Appendix A. Mobile carriers in the donor-density law for field-assisted fluorination

The donor-density law links the rate at which fluoride ions enter the fluorinated layer on an n-type semiconductor to the charge of the depletion layer beneath it. The law counts that charge as a uniform block of ionised donors. This appendix keeps the other premises, restores the electrons and holes, derives the resulting correction and evaluates it for a model of n-type germanium.

A.1 Premises and conventions

The semiconductor fills the half-space x > 0. It has permittivity εs and a uniform density Nd of fully ionised donors. It is covered by a fluorinated layer of permittivity εf, which is the fluorosilyl layer in the case of silicon and a germanium fluoride layer here. Units are SI and both permittivities are absolute. The elementary charge q is positive, k is Boltzmann's constant and T is the temperature. The law rests on four premises.

(1) The F⁻ ions form a uniform sheet of charge −Q per unit area on the outer face of the layer. The layer and its interface with the semiconductor hold no charge, and the field vanishes in the gas and deep in the bulk. The semiconductor therefore carries +Q per unit area.

(2) The electrostatic potential φ is zero in the bulk and −V at x = 0. The band bending V is positive, so that the bands bend upward towards the surface, and it is the same for every donor density.

(3) The rate-limiting step is a thermally activated hop of an ion from the sheet into the layer, with no return. The length a is the distance along the normal from the initial site to the top of the barrier. The ion moves in the uniform field of the layer, which changes neither a nor the attempt frequency.

(4) The semiconductor contains no mobile carriers down to a depth W and is neutral beyond it. This is the depletion approximation, the assumption to be examined.

Let R be the hop rate per surface ion and R₀ its value at zero field. By Gauss's law the field in the layer has magnitude Q/εf. It points from the semiconductor to the sheet, so it pulls a negative ion inward and lowers the barrier by qaQ/εf. The Arrhenius law then gives

L ≡ ln(R/R₀) = qaQ/(εf kT).   (A1)

For a fixed number of hopping ions the fluorination rate is proportional to R. If all the ions of the sheet take part, their number per unit area is Q/q, and the fluorine flux into the layer is

J = (Q/q) R.   (A2)

Equations (A1) and (A2) make no use of premise (4).

A.2 Where the depletion approximation enters

The approximation enters in the step from V to Q. Let ρ(x) be the charge density in the semiconductor, so that Q = ∫ρ dx over x > 0. Multiplying Poisson's equation, εs φ″ = −ρ, by x and integrating by parts gives

V = (1/εs) ∫xρ dx = Q xc/εs,   (A3)

where xc is the depth of the centroid of the charge. At fixed band bending, Q is thus inversely proportional to xc.

Premise (4) sets ρ = qNd for 0 < x < W and ρ = 0 beyond. Then Q = qNdW and xc = W/2, and (A3) yields

W = √(2εsV/(qNd)),   Qdep = √(2q εs Nd V).   (A4)

The label "dep" marks quantities obtained with premise (4). Inserting Qdep in (A1) gives the donor-density law,

Ldep = qa √(2q εs Nd V)/(εf kT).   (A5)

The exponent is proportional to √Nd. Any redistribution of charge that moves the centroid away from W/2 changes Q, and L changes by the same factor.

A.3 The space charge with electrons and holes

In place of premise (4), let the electrons and holes be in equilibrium, with one Fermi level throughout the semiconductor that the reaction does not disturb, and let their local densities follow Boltzmann statistics. Define the reduced potential y = −qφ/(kT). It falls from u = qV/(kT) at the interface to zero in the bulk. The densities are

n = nb exp(−y),   p = pb exp(y).

The bulk values nb and pb obey neutrality, nb − pb = Nd, and the law of mass action, nb pb = ni². Hence

nb = Nd/2 + √(Nd²/4 + ni²),   ni² = Nc Nv exp(−Eg/(kT)),   (A6)

where Eg is the band gap and Nc and Nv are the effective densities of states of the conduction and valence bands. The electron density is largest in the bulk and the hole density is largest at the interface, where it equals ps = pb exp(u). The Boltzmann premise therefore requires nb ≪ Nc and ps ≪ Nv.

With ρ = q(Nd − n + p), Poisson's equation becomes

y″ = [q²/(εs kT)] [Nd − nb exp(−y) + pb exp(y)].

Multiply by y′ and integrate from the bulk, where y and y′ vanish. The result is

(y′)²/2 = [q²/(εs kT)] G(y),

G(y) = Nd y + nb [exp(−y) − 1] + pb [exp(y) − 1].

Gauss's law gives Q = −(εs kT/q) y′(0), so that

Q² = 2εs kT G(u).   (A7)

The first term of G(u) reproduces Qdep². The other two terms come from the carriers, and their sum factorises as [1 − exp(−u)](ps − nb). Dividing it by the first term defines

δ = [1 − exp(−u)] (ps − nb)/(Nd u),   (A8)

and the law without premise (4) reads

L = Ldep √(1 + δ).   (A9)

The charge is Qdep √(1 + δ), and by (A3) the centroid lies at W/(2√(1 + δ)). The hop rate changes by the factor R/Rdep = exp(L − Ldep). By (A2) the flux changes by J/Jdep = √(1 + δ) exp(L − Ldep).

The sign of δ is that of ps − nb. The depletion law overestimates the exponent when the holes at the interface are less dense than the electrons in the bulk, and it underestimates the exponent when they are denser. The two carrier terms cancel at ps = nb, which by the law of mass action occurs when nb equals

N* = ni exp(u/2).

The corresponding donor density is N*[1 − exp(−u)].

A.4 The first correction

Write r = ps/Nd. For band bending of many kT/q and extrinsic doping, that is for exp(−u) ≪ 1 and pb ≪ Nd, equations (A6) and (A8) reduce to

δ = (r − 1)/u,   r = (N*/Nd)² = (Nc Nv/Nd²) exp[−(Eg − qV)/(kT)].   (A10)

The term −1 comes from the electrons and the term r from the holes. For |δ| < 1 the square root in (A9) can be expanded, and to first order

L ≈ Ldep (1 + δ/2).   (A11)

With s = √(1 + δ), the identity s = 1 + δ/2 − (s − 1)²/2 gives the remainder. The first-order form lies above (A9) by Ldep (s − 1)²/2, whichever sign δ has.

The expansion has a simple form in terms of lengths. The Debye length is λ = √(εs kT/(q²Nd)), and (A4) gives W = λ√(2u). The factor 1/(2u) in δ/2 is therefore (λ/W)². Equation (A5) can likewise be written Ldep = 2u (εs/εf)(a/W). The first correction to the exponent is then

L − Ldep ≈ (εs/εf)(a/W)(r − 1).   (A12)

The electron part, −(εs/εf)(a/W), is negative. The electron density rises gradually at the edge of the depletion layer, the centroid lies deeper than W/2, and less charge sustains the same band bending. The hole part is positive. The holes add charge next to the interface and draw the centroid towards it, so more charge is needed for the same V.

The relative correction √(1 + δ) − 1 contains neither a nor the two permittivities. These set the absolute scale: at given Nd and V, both Ldep and the correction (A12) are proportional to a√εs/εf. The band gap enters through r.

A.5 Consequences for the dependence on donor density

Inserting (A10) in (A9), without expanding the root, gives

L = [qa/(εf kT)] √(2εs [Nd (qV − kT) + kT N*²/Nd]).   (A13)

For Nd ≫ N* the last term drops out, and (A13) becomes the law (A5) with V replaced by V − kT/q. The electrons thus preserve the proportionality to √Nd and reduce its coefficient by the factor √(1 − 1/u). A length a deduced with (A5) from the slope of L against √Nd, at known V and εf, is too small by this same factor.

The hole term changes the form of the law, because at fixed V it grows as the donor density falls. Logarithmic differentiation of (A13) at fixed V and T gives the local power of Nd,

m = d ln L/d ln Nd = (u − 1 − r)/[2(u − 1 + r)].   (A14)

This tends to 1/2 for small r and vanishes at r = u − 1. The exponent therefore passes through a minimum at

Nmin = N*/√(u − 1),   (A15)

where it equals √(2(u − 1)/u) times the value of (A5) at that density. Since R and J both increase with Q, they have their minima at the same density. Below Nmin, and for as long as the premises of fixed V and Boltzmann statistics hold, adding donors slows the fluorination.

A.6 Size of the correction in n-type germanium

Take T = 300 K. Two compiled values for germanium at this temperature are used: the static dielectric constant εs/ε₀ = 16.2 (Ioffe Institute), with ε₀ the vacuum permittivity, and the fundamental gap Eg = 0.66 eV (Wing 2021). The remaining quantities are assumed parameters of the model: V = 0.4 V, a = 0.25 nm, εf/ε₀ = 4, Nc = 10¹⁹ cm⁻³ and Nv = 5 × 10¹⁸ cm⁻³. The numbers below are results of this model.

The inputs give u = 15.5, ni = 2.02 × 10¹³ cm⁻³ and N* = 4.63 × 10¹⁶ cm⁻³. Table A1 lists the exponent at five donor densities, with δ from (A8). The last two columns use the unexpanded result (A9).

Table A1. Exponent in the depletion approximation, to first order and from (A9), with the resulting factors in hop rate and flux.

Nd (cm⁻³)   r   δ   Ldep   L from (A11)   L from (A9)   R/Rdep   J/Jdep
5 × 10¹⁵   85.7   5.48   0.083   0.309   0.211   1.136   2.892
10¹⁶   21.4   1.32   0.117   0.194   0.178   1.063   1.620
3 × 10¹⁶   2.38   0.0893   0.203   0.212   0.212   1.009   1.053
10¹⁷   0.214   −0.0508   0.370   0.361   0.361   0.991   0.965
10¹⁸   0.00214   −0.0645   1.171   1.133   1.132   0.962   0.931

The ratios that the Boltzmann premise takes as small reach nb/Nc = 0.10 in the last row and ps/Nv = 0.086 in the first. The quantities dropped in (A10) are exp(−u) = 1.9 × 10⁻⁷ and pb/Nd, which is at most 1.6 × 10⁻⁵ in the table.

At Nd = 10¹⁸ cm⁻³ the hole term is less than a hundredth of the electron term. Here W = 26.8 nm and λ = 4.81 nm. Equation (A12) gives a correction of −0.0378 to an exponent of 1.17, against −0.0384 from (A9). The exponent falls by 3.3%, the hop rate by 3.8% and the flux by 6.9%. For densities above N* that satisfy the Boltzmann premise nb ≪ Nc, (A10) places δ between −1/u and zero, so in this range the reduction of the exponent is bounded by 1 − √(1 − 1/u), or 3.3%. In the last three rows the first-order form agrees with (A9) to within 0.091%.

Below N* the correction is positive. In the first two rows δ exceeds 1, so the expansion does not converge and (A9) is needed. At Nd = 10¹⁶ cm⁻³ the exponent is 1.52 times the depletion value. Because Ldep is no more than 0.117 there, the hop rate rises by the smaller amount of 6.3%. The flux, which also contains the larger number of ions, rises by 62%.

The local power (A14) falls from m = 0.500 at 10¹⁸ cm⁻³ to 0.485 at 10¹⁷ cm⁻³ and 0.359 at 3 × 10¹⁶ cm⁻³. It reaches zero at Nmin = 1.22 × 10¹⁶ cm⁻³, where L takes its minimum value of 0.177.

The step from (A5) to (A9), which restores the mobile carriers, multiplies the exponent by √(1 + δ); the figure shows both results and the first-order form (A11) over the densities of Table A1, at V = 0.4 V and T = 300 K. Above N* the full result runs just below the straight line of the depletion law, whereas below N* the holes lift it above that line and produce the minimum at Nmin. The first-order form follows (A9) closely at high density but overestimates it increasingly as Nd falls towards Nmin and beyond.

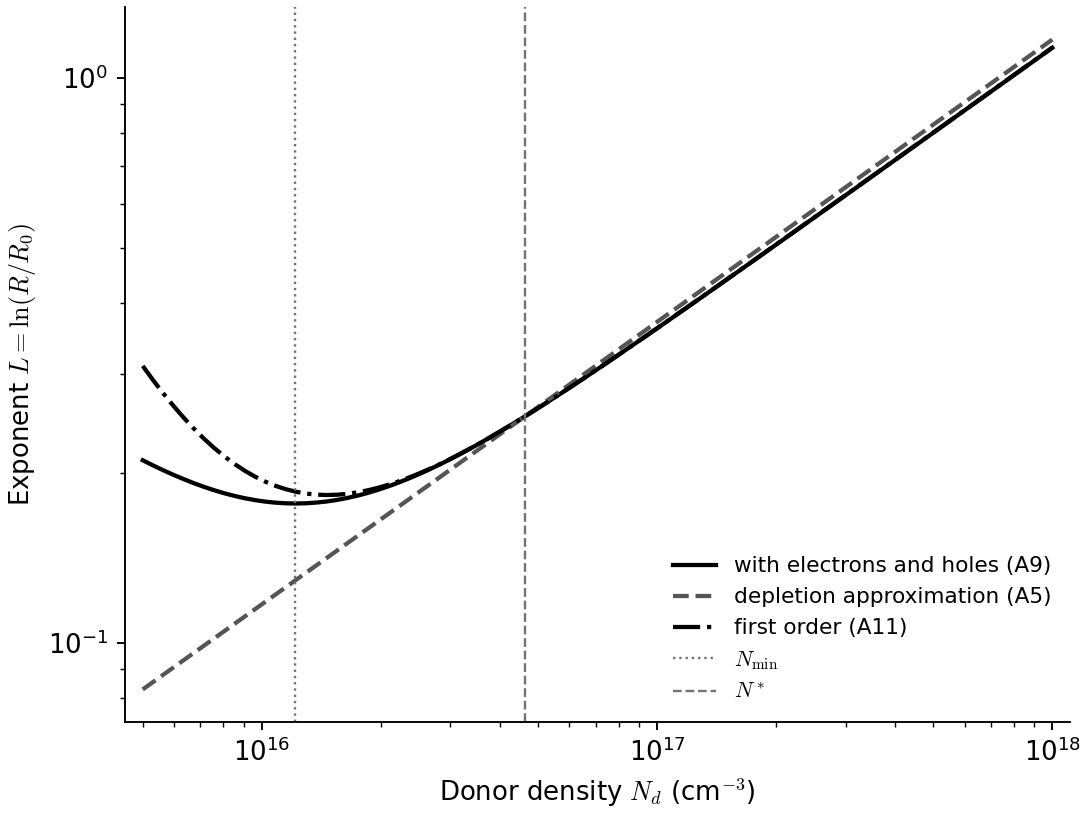

The position of the crossover depends on the assumed parameters. N* is proportional to √(Nc Nv), and by (A10) r grows tenfold for each increase of V by (kT/q) ln 10 = 59.5 mV. With a smaller assumed band bending of 0.2 V, N* falls to 9.68 × 10¹⁴ cm⁻³, below every density in the table. The electron term then outweighs the hole term in all five rows, and at Nd = 10¹⁶ cm⁻³ the correction changes sign: the exponent lies 6.6% below the depletion value for that band bending.